## Maximum junction depth in a limited-source drive-in

**Statement.** A dose $Q$ of dopant atoms per area starts at the surface $x=0$ of a half-space $x\ge 0$. The half-space has a uniform, fixed background $C_B$ of the opposite dopant type. The diffusivity $D$ is constant and no dopant crosses the surface. The junction depth $x_j$ is the depth at which the diffusing concentration $C$ equals $C_B$. Then:

- The junction advances to the greatest depth
$$x_{\max}=\frac{Q}{C_B}\sqrt{\frac{2}{\pi e}}\qquad\text{at}\qquad Dt_{\max}=\frac{Q^2}{\pi e\,C_B^2}.$$
- It then retreats and vanishes at the surface at
$$Dt_0=\frac{Q^2}{\pi C_B^2}=e\,Dt_{\max}.$$

**Numbers.** Take a model of boron in n-type silicon with $Q$ = 10¹² cm⁻² and $C_B$ = 10¹⁶ cm⁻³. The greatest depth is 0.484 µm. With an assumed diffusivity of 10⁻¹³ cm²/s, the junction reaches it after 1.17 × 10⁴ s and vanishes after 3.18 × 10⁴ s. The depth does not depend on $D$; the two times are inversely proportional to it.

## The smallest model: one basis function

Represent the whole profile by a single Gaussian with two time-dependent numbers, an amplitude $A$ and a squared width $w$:
$$C(x,t)=A(t)\,e^{-x^2/2w(t)} .$$

Two moments of the diffusion equation $\partial_t C=D\,\partial_x^2C$ fix them.

**Dose.** With zero flux at the surface and at infinity, the dose is conserved:
$$\int_0^\infty C\,dx=A\sqrt{\frac{\pi w}{2}}=Q
\quad\Rightarrow\quad A=Q\sqrt{\frac{2}{\pi w}} .$$

**Second moment.** For the Gaussian, $\int_0^\infty x^2C\,dx=Qw$. Two integrations by parts give
$$\frac{d}{dt}\int_0^\infty x^2C\,dx
=D\Big[x^2\partial_xC-2xC\Big]_0^\infty+2D\int_0^\infty C\,dx=2DQ ,$$
because the bracket vanishes at both ends. Hence $dw/dt=2D$. A source concentrated at the surface has $w(0)=0$, so $w=2Dt$ and
$$C(x,t)=\frac{Q}{\sqrt{\pi Dt}}\,e^{-x^2/4Dt}.$$

**The model solves the full equation.** Direct differentiation gives
$$\partial_tC=\left(\frac{x^2}{4Dt^2}-\frac{1}{2t}\right)C=D\,\partial_x^2C ,$$
and $\partial_xC=0$ at $x=0$. One basis function therefore satisfies the diffusion equation at every depth, beyond the two moments used to construct it.

## Proof of the junction result

Setting $C(x_j,t)=C_B$ gives $x_j^2=2w\ln(A/C_B)$. Define
$$w_0=\frac{2Q^2}{\pi C_B^2},\qquad\text{so that}\qquad \frac{A}{C_B}=\sqrt{\frac{w_0}{w}} .$$
The junction depth becomes
$$x_j^2=w\ln\frac{w_0}{w},\qquad 0<w\le w_0 .$$

Its derivative is
$$\frac{d(x_j^2)}{dw}=\ln\frac{w_0}{w}-1 .$$
This is positive for $w<w_0/e$ and negative for $w>w_0/e$. The depth thus has a single maximum, at $w=w_0/e$, where
$$x_{\max}^2=\frac{w_0}{e}=\frac{2Q^2}{\pi e\,C_B^2}.$$
Since $w=2Dt$, the corresponding time satisfies $Dt_{\max}=w_0/2e=Q^2/(\pi e\,C_B^2)$.

At $w=w_0$ the surface concentration has fallen to $C_B$ and $x_j=0$. For $w>w_0$ the surface concentration is below $C_B$. The profile decreases with depth, so no junction remains. This gives $Dt_0=w_0/2$ and completes the proof.

At the turning point $x_{\max}^2=w$: the junction lies one Gaussian width $\sqrt w$ below the surface, and the surface concentration is $\sqrt e\,C_B$.

## The model in numbers

The rows use the dose, background and assumed diffusivity stated above.

| $w/w_0$ | Time (s) | Surface concentration (cm⁻³) | Junction depth (µm) |
|---|---|---|---|
| $1/16$ | 1990 | 4.00 × 10¹⁶ | 0.332 |
| $1/4$ | 7960 | 2.00 × 10¹⁶ | 0.470 |
| $1/e$ | 1.17 × 10⁴ | 1.65 × 10¹⁶ | 0.484 |
| $1/2$ | 1.59 × 10⁴ | 1.41 × 10¹⁶ | 0.470 |
| $1$ | 3.18 × 10⁴ | 10¹⁶ | 0 |

The depths at $w_0/4$ and $w_0/2$ coincide, because $\tfrac14\ln4=\tfrac12\ln2$. More generally, $x_j$ rises continuously from zero to $x_{\max}$ and falls continuously back to zero, so each depth in between is passed twice.

Setting $C(x_j,t)=C_B$ places the junction where the concentration profile crosses the background, shown here at four times for $Q$ = 10¹² cm⁻² and $C_B$ = 10¹⁶ cm⁻³. The crossing moves outwards to $x_{\max}$ at $t_{\max}$, then back towards the surface, which it reaches at $t_0$.

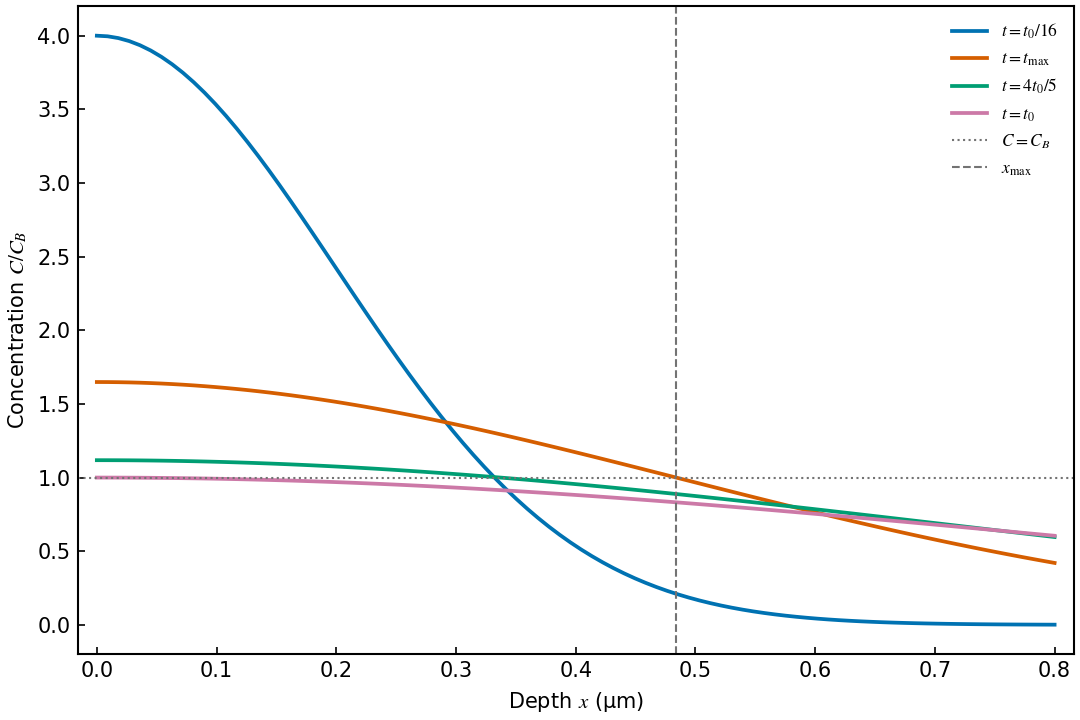

## Comparison with the general solution

The half-space problem can be solved without choosing a Gaussian. The functions $\cos kx$ have zero slope at the surface, and each decays as $e^{-k^2Dt}$. A surface source of dose $Q$ contains all of them with equal weight:
$$C(x,t)=\frac{2Q}{\pi}\int_0^\infty \cos(kx)\,e^{-k^2Dt}\,dk .$$

Call the integral $I(x)$. Integration by parts gives $dI/dx=-xI/(2Dt)$, and $I(0)=\tfrac12\sqrt{\pi/Dt}$. Therefore
$$I(x)=\frac12\sqrt{\frac{\pi}{Dt}}\,e^{-x^2/4Dt},$$
and the continuum of modes sums to the single Gaussian of the model. The model and the general statement agree for every $Q$, $C_B$ and $t>0$ under the stated premises.

Numerical integration over the modes at the fixed depth $x_{\max}$ gives:

| Time | Concentration at $x_{\max}$ (cm⁻³) |
|---|---|
| $t_{\max}/2$ | 8.58 × 10¹⁵ |
| $t_{\max}$ | 1.00 × 10¹⁶ |
| $2t_{\max}$ | 9.08 × 10¹⁵ |

The concentration equals the background at $t_{\max}$ and is lower at the other two times, as the turning point requires.

## Consequences

**Scaling.** Doubling the dose at fixed background doubles $x_{\max}$ and multiplies $t_{\max}$ by four. Doubling the background at fixed dose halves $x_{\max}$ and divides $t_{\max}$ by four.

**Dose bound.** For any profile that decreases with depth, the dose above the junction is at least $C_Bx_j$, so $x_j\le Q/C_B$. The Gaussian reaches the fraction $\sqrt{2/(\pi e)}$ = 0.484 of this bound.

**Source of finite width.** If the drive-in starts from a half-Gaussian of dose $Q$ and squared width $w_i$, then $dw/dt=2D$ gives $w=w_i+2Dt$. The relation between $x_j$ and $w$ is unchanged. For $w_i<w_0/e$ the junction reaches the same $x_{\max}$, earlier by $w_i/2D$. For $w_0/e\le w_i<w_0$ it retreats from the start.